# Permittivity at an antiferroelectric boundary: cusp or jump?

I model an antiferroelectric storage-capacitor film by two sublattice polarisations, with free energy per volume

$$F=\sum_{i=a,b}\left(\frac a2P_i^2+\frac b4P_i^4+\frac c6P_i^6\right)+gP_aP_b-E(P_a+P_b),\qquad g>0.$$

Here $E$ is the field inside the film and $P=P_a+P_b$. I take $\chi=dP/dE$ at $E\to0$, in SI units, so $\varepsilon_r=1+\chi/\varepsilon_0$. The coefficient $a$ is the control parameter; the others are fixed.

At $E=0$ the coupling can be rewritten:

$$F=\sum_i h(P_i)+\frac g2(P_a+P_b)^2,\qquad h(P)=\frac{a-g}2P^2+\frac b4P^4+\frac c6P^6.$$

Both parts are smallest together when $P_a=-P_b=q$ and $q$ minimises $h$. A small field then shifts both sublattices equally, and

$$\chi=\frac{2}{a+3bq^2+5cq^4+g}.\tag{1}$$

## The continuous case

Take $b>0$, $c=0$. For $a>g$, $q=0$ and $\chi=2/(a+g)$. For $a<g$, $q^2=(g-a)/b$ and (1) gives $\chi=1/(2g-a)$. Both branches reach $1/g$ at $a=g$, which is the peak. The one-sided slopes there are $-1/(2g^2)$ above and $+1/g^2$ below: a finite cusp, twice as steep on the antiferroelectric side.

## Wrong attempt

**This attempt is wrong, including its answer.**

Now I take $b=-B$ with $B,c>0$. The assumed model parameters are $g$ = 10⁹ m/F, $B$ = 4 × 10¹⁰ $\mathrm{J\,m^5\,C^{-4}}$ and $c$ = 6 × 10¹¹ $\mathrm{J\,m^9\,C^{-6}}$. The phases have equal energy at $a_*=g+t_*$, where $t_*=3B^2/(16c)$; the proof is in the mended derivation.

On the paraelectric side $\chi_+=2/(2g+t_*)$, so $\varepsilon_r$ = 91.4. The slope is

$$\chi_+'=-\frac{2}{(2g+t_*)^2},$$

or $g\,d\varepsilon_r/da$ = −36.1. I carry the cusp across the boundary:

$$\chi_-=\chi_+,\qquad \chi_-'=-2\chi_+'.\tag{2}$$

My answer for the antiferroelectric side is $\varepsilon_r$ = 91.4 with $g\,d\varepsilon_r/da$ = 72.3.

## The symptom

In the paraelectric phase the stiffness against $P_a=-P_b$ is $a-g$. If $q$ grew continuously from zero at the boundary, this stiffness would vanish there. At $a_*$ it equals $t_*$ = 5.00 × 10⁸ m/F, which is positive. The paraelectric state is still locally stable when it loses the energy comparison, so $q$ must jump.

## The faulty line

The fault is (2). Its continuity and its factor of two came from $q^2=(g-a)/b$ with $b>0$ and $c=0$. Neither premise holds here.

## Mended derivation

Write $s=P^2$. At $a=a_*$,

$$h=\frac{t_*}{2}s-\frac B4s^2+\frac c6s^3=\frac{c\,s}{6}(s-s_*)^2,\qquad s_*=\frac{3B}{4c}.$$

So $h\ge0$, with zeros at $s=0$ and $s=s_*$. Changing $a$ adds $(a-a_*)s/2$. Above $a_*$ the minimum is therefore $s=0$; below it, $h(s_*)<0$ and the ordered phase wins. This fixes the boundary and gives a jump of $q$ from zero to 0.224 $\mathrm{C\,m^{-2}}$.

In the ordered phase, with $s=q^2$, stationarity reads

$$a-g-Bs+cs^2=0.$$

I use it to eliminate $cs^2$ from (1):

$$\frac1\chi=3g-2a+Bs.$$

At the boundary $Bs_*=4t_*$, hence

$$\chi_-=\frac1{g+2t_*}.$$

Differentiating the stationarity condition gives

$$\frac{ds}{da}=-\frac1{2cs-B}=-\frac2B\quad\text{at }s_*.$$

Thus $d(1/\chi)/da=-2-2=-4$ on the antiferroelectric side, and

$$\chi_-'=\frac4{(g+2t_*)^2},\qquad \left|\frac{\chi_-'}{\chi_+'}\right|=2\left(\frac{2g+t_*}{g+2t_*}\right)^2.$$

The ratio equals 2 when $t_*=g$, but then $\chi_-=\chi_+/2$. A slope ratio of two therefore does not establish a continuous boundary.

The relative permittivity $\varepsilon_r$ of each phase is plotted against $a/g$, with $g$ = 10⁹ m/F, $B$ = 4 × 10¹⁰ $\mathrm{J\,m^5\,C^{-4}}$ and $c$ = 6 × 10¹¹ $\mathrm{J\,m^9\,C^{-6}}$ held fixed; each curve is continued past the boundary, where its phase no longer has the lowest energy. The film follows the antiferroelectric curve to the left of the boundary and the paraelectric curve to the right. The curves do not meet there, so $\varepsilon_r$ jumps from 57.5 to 91.4 as $a$ increases through $a_*$.

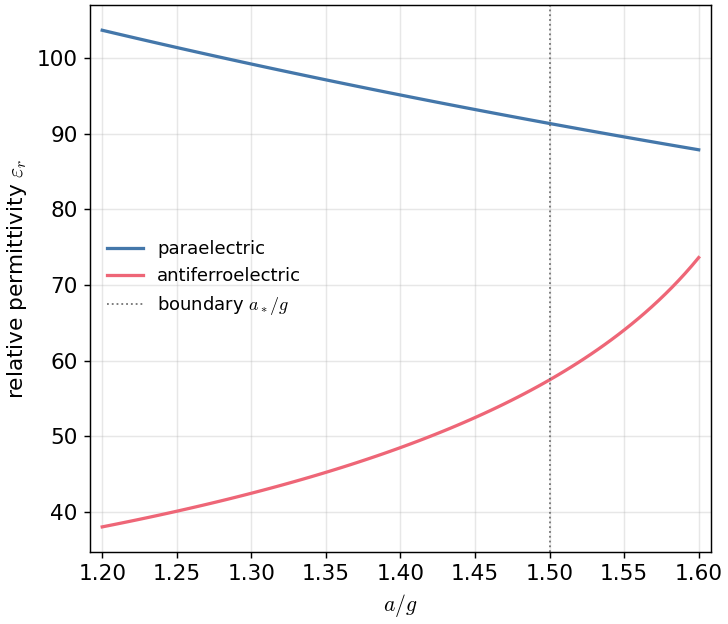

## Size of the error

For the assumed film, at the antiferroelectric side of the boundary:

| Quantity | Wrong | Mended |
|---|---:|---:|
| $\varepsilon_r$ | 91.4 | 57.5 |
| $g\,d\varepsilon_r/da$ | 72.3 | 113 |
| Slope ratio, magnitude | 2 | 3.12 |

The wrong line overstates the permittivity by 59.0% and understates the slope by 36%. At fixed film thickness and area, the small-signal capacitance $\varepsilon_0\varepsilon_rA/d$ is overstated by the same percentage as the permittivity.

The model with $b>0$ and $c=0$ has the cusp with ratio 2. With $b<0$ and $c>0$, the boundary has a permittivity jump and the slope ratio derived above.